## Energy of a periodic screw array below a free surface

Parallel screw dislocations of the same sign lie at depth $h$ below a flat free surface, with spacing $p$. In an isotropic elastic half-space of shear modulus $\mu$, the energy per unit length of each line is

$$
E=\frac{\mu b^2}{4\pi}\ln\!\left[\frac{p}{\pi r_0}\sinh\frac{2\pi h}{p}\right],
$$

where $b$ is the magnitude of the Burgers vector and $r_0$ the core cut-off radius.

### Geometry and conventions

The $z$ axis runs along the lines, $x$ runs parallel to the surface and $y$ is the depth. The surface is $y=0$ and the lines pass through $(np,h)$ with $n$ any integer. The layer $0<y<h$ is called the film, and the region $y>h$ the substrate. Both have the modulus $\mu$.

The displacement has a single component $w(x,y)$ along $z$. The stresses are $\sigma_{xz}=\mu\,\partial_x w$ and $\sigma_{yz}=\mu\,\partial_y w$. Equilibrium requires $\nabla^2 w=0$, and the free surface requires $\partial_y w=0$ at $y=0$. The stress vanishes deep in the substrate, and no other load acts.

The sign of $b$ is fixed by a closed path that passes above a line toward $+x$ and returns below it: the strain $\nabla w$ integrated along this path is $b>0$. To make $w$ single-valued, a vertical cut is drawn from each line up to the surface. Across the cut at $x=0$,

$$
w(0^+,y)-w(0^-,y)=-b .
$$

The energy $E$ is the elastic energy outside a cylinder of radius $r_0$ around each line, per line and per unit length. Terms that vanish as $r_0/h$ and $r_0/p$ tend to zero are dropped. The energy inside the cylinders is not included.

### First derivation: images and the force on a line

**Field of one line.** In an infinite medium, a line at $(0,h)$ has the strains

$$
\partial_x w=\frac{b}{2\pi}\frac{h-y}{x^2+(h-y)^2},\qquad
\partial_y w=\frac{b}{2\pi}\frac{x}{x^2+(h-y)^2}.
$$

An image line of opposite sign at $(0,-h)$ adds

$$
\partial_x w=\frac{b}{2\pi}\frac{h+y}{x^2+(h+y)^2},\qquad
\partial_y w=-\frac{b}{2\pi}\frac{x}{x^2+(h+y)^2}.
$$

At $y=0$ the two values of $\partial_y w$ cancel, so the surface is free of traction.

**Energy of one isolated line.** Consider first a line at depth $c$ with its image. Let $\rho$ be the distance from the line divided by the distance from the image:

$$
\rho^2=\frac{x^2+(y-c)^2}{x^2+(y+c)^2}.
$$

The function $\psi=-(b/2\pi)\ln\rho$ is the harmonic conjugate of $w$, up to sign. The gradients of $w$ and $\psi$ are therefore perpendicular and equal in magnitude, and

$$
|\nabla w|^2\,dx\,dy=dw\,d\psi .
$$

The surface is the curve $\rho=1$, where $\psi=0$. A circle of radius $r_0$ centred at depth $h=\sqrt{c^2+r_0^2}$ is also a curve of constant $\rho$. Its topmost point gives

$$
\rho=\frac{h-c}{r_0}=\frac{r_0}{h+c}.
$$

Between the circle and the surface, $w$ covers a range $b$ and $\psi$ covers a range $(b/2\pi)\ln[(h+c)/r_0]$. The energy is half of $\mu$ times the product of these ranges:

$$
\frac{\mu}{2}\int|\nabla w|^2\,dx\,dy=\frac{\mu b^2}{4\pi}\ln\frac{h+c}{r_0}.
$$

The centre of the circle lies below the line by $h-c=r_0^2/(h+c)$. This offset divided by $r_0$ vanishes as $r_0/h\to0$, so centring the cylinder on the line does not change the limiting energy. In the same limit $c\to h$, and

$$
E_1(h)=\frac{\mu b^2}{4\pi}\ln\frac{2h}{r_0}.
$$

**Strain acting on a line of the array.** The line at $x=0$ feels the other real lines and all the images. The other real lines lie at the same depth, so each gives $\partial_x w=0$ there. The images give

$$
\varepsilon=\frac{b}{2\pi}\sum_{n=-\infty}^{\infty}\frac{2h}{n^2p^2+4h^2}.
$$

The partial-fraction series of the hyperbolic cotangent is

$$
\sum_{n=-\infty}^{\infty}\frac{a}{n^2p^2+a^2}=\frac{\pi}{p}\coth\frac{\pi a}{p}.
$$

With $a=2h$ it yields

$$
\varepsilon=\frac{b}{2p}\coth\frac{2\pi h}{p}.
$$

**Change of energy with depth.** Let every line move down by $dh$. Each cut grows by a strip of height $dh$, whose faces are displaced relative to each other by $b$ against the stress $\mu\varepsilon$. By the Peach–Koehler theorem, the energy per line changes by $\mu b\varepsilon\,dh$, so

$$
\frac{dE}{dh}=\frac{\mu b^2}{2p}\coth\frac{2\pi h}{p}.
$$

The derivative is positive: each line is pulled toward the surface.

**Integration.** Define the interaction part $D=E-E_1$. Since $dE_1/dh=\mu b^2/(4\pi h)$,

$$
\frac{dD}{dh}=\frac{\mu b^2}{2p}\coth\frac{2\pi h}{p}-\frac{\mu b^2}{4\pi h}.
$$

The value of $D$ at small depth follows from the pair interactions. Along the cut at $x=0$, line $n$ and its image together produce a strain of at most $(b/2\pi)\,2h/(n^2p^2)$. Creating the line at $x=0$ in this strain costs at most $\mu b$ times that strain times $h$, which is $\mu b^2h^2/(\pi n^2p^2)$. The sum over $n\ne0$ converges and vanishes as $h/p\to0$. Hence $D\to0$ in that limit, and integration at fixed $p$ gives

$$
D=\frac{\mu b^2}{4\pi}\left[\ln\frac{\sinh(2\pi t/p)}{2\pi t/p}\right]_{t\to0}^{t=h}
=\frac{\mu b^2}{4\pi}\ln\frac{\sinh(2\pi h/p)}{2\pi h/p}.
$$

Adding $E_1$ cancels the factor $2h$ inside the logarithm:

$$
E=\frac{\mu b^2}{4\pi}\ln\!\left[\frac{2h}{r_0}\,\frac{p}{2\pi h}\sinh\frac{2\pi h}{p}\right]
=\frac{\mu b^2}{4\pi}\ln\!\left[\frac{p}{\pi r_0}\sinh\frac{2\pi h}{p}\right].
$$

### Second derivation: Fourier series and work on the cut

This route uses no image lines and no force. It solves the boundary-value problem for the periodic array and converts the strain energy into a boundary integral.

**Conditions at the plane of the lines.** Across $y=h$ the traction is continuous, so $\partial_y w$ is continuous. The strain $\partial_x w$ is continuous except at the lines. The closed-path rule gives

$$
\partial_x w(x,h^-)-\partial_x w(x,h^+)
=b\sum_n\delta(x-np)
=\frac{b}{p}+\frac{2b}{p}\sum_{m=1}^{\infty}\cos k_mx,
\qquad k_m=\frac{2\pi m}{p}.
$$

Here $\partial_x w$ denotes the elastic strain, without the delta function that the jump of $w$ at a vertical cut would add.

**Solution.** The mean strain vanishes in the substrate because the stress vanishes at great depth. The mean strain of the film is therefore $b/p$. The harmonic functions that satisfy the surface condition and decay with depth give

$$
\partial_xw=\frac{b}{p}+\sum_{m=1}^{\infty}A_m\cosh(k_my)\cos(k_mx)\qquad(0<y<h),
$$

$$
\partial_xw=\sum_{m=1}^{\infty}B_m e^{-k_m(y-h)}\cos(k_mx)\qquad(y>h).
$$

Continuity of $\partial_yw$ and the jump of $\partial_xw$ require

$$
A_m\sinh k_mh=-B_m,\qquad A_m\cosh k_mh-B_m=\frac{2b}{p}.
$$

Substituting the first condition into the second gives $A_m e^{k_mh}=2b/p$. Thus

$$
A_m=\frac{2b}{p}e^{-k_mh},\qquad
B_m=-\frac{b}{p}\left(1-e^{-2k_mh}\right).
$$

**Displacement in one cell.** For $-p/2<x<p/2$, the displacement in the film is

$$
w=\frac{bx}{p}-\frac b2\,\mathrm{sgn}\,x+\sum_{m=1}^{\infty}\frac{A_m}{k_m}\cosh(k_my)\sin(k_mx),
$$

and in the substrate

$$
w=\sum_{m=1}^{\infty}\frac{B_m}{k_m}e^{-k_m(y-h)}\sin(k_mx).
$$

The sign function supplies the jump $-b$ on the vertical cut. Across $y=h$, the film value minus the substrate value is

$$
\frac{bx}{p}-\frac b2\,\mathrm{sgn}\,x+\frac b\pi\sum_{m=1}^{\infty}\frac{\sin k_mx}{m}=0,
$$

by the Fourier series of the sawtooth. The displacement is therefore continuous there. On the cell sides $x=\pm p/2$, every sine vanishes and $w=0$.

**Energy as a boundary integral.** Because $\nabla^2w=0$, the divergence theorem gives

$$
E=\frac\mu2\int|\nabla w|^2\,dx\,dy=\frac\mu2\oint w\,\partial_nw\,ds,
$$

with $\partial_n$ the outward normal derivative. The boundary parts contribute as follows:

- On the free surface $\partial_nw=0$.
- On the cell sides $w=0$.
- At great depth $w$ and its gradient vanish.
- On the core cylinder, the singular field of the line has no radial derivative. The remaining field has a bounded gradient, $w$ is bounded and the circumference is $2\pi r_0$, so this part vanishes as $r_0\to0$.
- On the two faces of the cut the normals are opposite, and the jump $-b$ leaves a positive contribution.

Hence, up to terms that vanish with $r_0$,

$$
E=\frac{\mu b}{2}\int_0^{h-r_0}\partial_xw(0,y)\,dy .
$$

**Summation.** On the cut the series for $\partial_xw$ converges, since $y<h$. Integrating term by term gives

$$
E=\frac{\mu b^2}{4\pi}\left[\frac{2\pi(h-r_0)}{p}
+\sum_{m=1}^{\infty}\frac{e^{-2\pi mr_0/p}-e^{-2\pi m(2h-r_0)/p}}{m}\right].
$$

The series $\sum_{m\ge1}q^m/m=-\ln(1-q)$, valid for $0<q<1$, turns the bracket into

$$
\frac{2\pi(h-r_0)}{p}+\ln\frac{1-e^{-2\pi(2h-r_0)/p}}{1-e^{-2\pi r_0/p}}
=\ln\frac{\sinh[\pi(2h-r_0)/p]}{\sinh(\pi r_0/p)}.
$$

The last step uses $1-e^{-2u}=2e^{-u}\sinh u$ in numerator and denominator. For small $r_0$ the numerator tends to $\sinh(2\pi h/p)$ and the denominator to $\pi r_0/p$. Therefore

$$
E=\frac{\mu b^2}{4\pi}\ln\!\left[\frac{p}{\pi r_0}\sinh\frac{2\pi h}{p}\right].
$$

### What each route assumes

Both routes assume linear isotropic elasticity, one modulus for film and substrate, a flat traction-free surface, straight infinite lines, equal spacing and equal depth. Both require $r_0\ll h$ and $r_0\ll p$, and both exclude the core energy and any interaction with an external or misfit stress.

| Step | First derivation | Second derivation |
|---|---|---|
| Field | Superposition of lines and opposite images | Periodic harmonic functions matched at $y=h$ |
| Deep stress | Cancelled by the equal and opposite mean fields of the real and image arrays | Set to zero as a boundary condition |
| Energy | Peach–Koehler theorem, integrated over depth | Divergence theorem in one cell |
| Core cut-off | Enters through the energy of one isolated line | Enters as the lower end of the cut |
| Additional limit | Interaction energy vanishes as $h/p\to0$ | None |

The first route needs a reference energy because a force determines an energy up to a constant. The second obtains the whole energy at the given $h$ and $p$.

### From isolated lines to uniform shear

For $p\gg h$, the expansion $\ln(\sinh u/u)=u^2/6+\dots$ with $u=2\pi h/p$ gives

$$
E=\frac{\mu b^2}{4\pi}\left[\ln\frac{2h}{r_0}+\frac{2\pi^2}{3}\frac{h^2}{p^2}+\dots\right].
$$

The first term is the energy of an isolated line below the surface. The second is the leading repulsion between the lines.

For $p\ll h$, $\sinh u\to e^u/2$, and

$$
E\to\frac{\mu b^2h}{2p}+\frac{\mu b^2}{4\pi}\ln\frac{p}{2\pi r_0}.
$$

Division of the first term by $p$ gives the energy per unit area,

$$
\frac12\,\mu\left(\frac bp\right)^2h .
$$

This is the energy of a film of thickness $h$ under the uniform shear strain $\gamma_{xz}=b/p$. The Fourier solution shows the same state: in the film the harmonics have amplitudes of at most $(2b/p)e^{-k_m(h-y)}$. They decay away from the plane of the lines, and the mean strain $b/p$ remains. The logarithmic term is the energy of the non-uniform field near that plane. At fixed $p$ and $r_0$ it stays constant while the shear term grows in proportion to $h$.

### A sparse array under a germanium film

Consider a Ge film of thickness 100 nm with screws at its lower boundary, spaced by 1000 nm. The substrate is a half-space assumed to have the film's modulus. The compiled elastic constants of Ge are $C_{11}=$ 129 GPa, $C_{12}=$ 48 GPa and $C_{44}=$ 67 GPa (Råsander 2015). The isotropic model takes their Voigt mean,

$$
\mu=\frac{C_{11}-C_{12}+3C_{44}}{5},
$$

which is 56.4 GPa. The Burgers vector is assumed to be 0.4 nm and the core radius 0.4 nm. The energies below are those of this model.

The prefactor $\mu b^2/4\pi$ is 4.48 eV/nm, and an isolated line has $E_1=$ 27.9 eV/nm. In the array each line has $E=$ 28.1 eV/nm, which exceeds $E_1$ by 1.0 percent. The energy of the array per unit area is 0.00451 J/m².

Two closer spacings show the passage to uniform shear. The last column compares the shear term $E_s=\mu b^2h/(2p)$ with the full energy.

| $p$ (nm) | $E$ (eV/nm) | $E/E_1$ | $E_s/E$ |
|---|---|---|---|
| 1000 | 28.1 | 1.01 | 0.100 |
| 200 | 33.7 | 1.21 | 0.418 |
| 20 | 150 | 5.39 | 0.938 |

A tolerance also defines how sparse an array must be. Let the interaction be allowed to raise the line energy by a fraction $f$. The limiting spacing follows from

$$
\ln\frac{\sinh u}{u}=f\ln\frac{2h}{r_0},\qquad p=\frac{2\pi h}{u}.
$$

For $f=$ 0.05 the root gives $p=$ 446 nm. The leading expansion gives the estimate

$$
p\approx\frac{2\pi h}{\sqrt{6f\ln(2h/r_0)}},
$$

which is 460 nm. At spacings above the root, the isolated-line energy represents the model energy within the chosen tolerance, because $\ln(\sinh u/u)$ decreases as $p$ increases.

The full energy $E$ lies close to the shear term $E_s$ at small spacings and levels off at the isolated-line energy $E_1$ at large ones. All three are plotted against $p$ on logarithmic axes, with $h=$ 100 nm, $\mu=$ 56.4 GPa, $b=$ 0.4 nm and $r_0=$ 0.4 nm held fixed. The vertical line marks the limiting spacing for $f=$ 0.05, beyond which $E$ and $E_1$ nearly coincide while $E_s$ continues to fall.

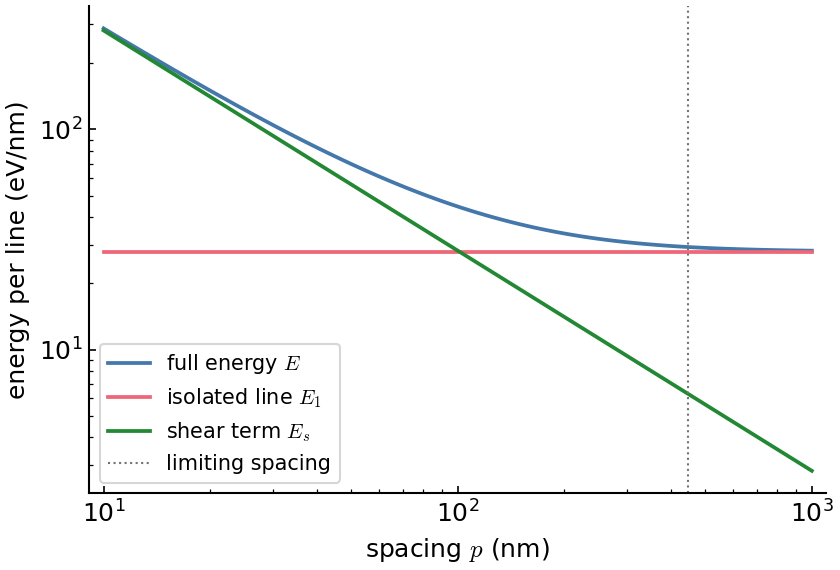

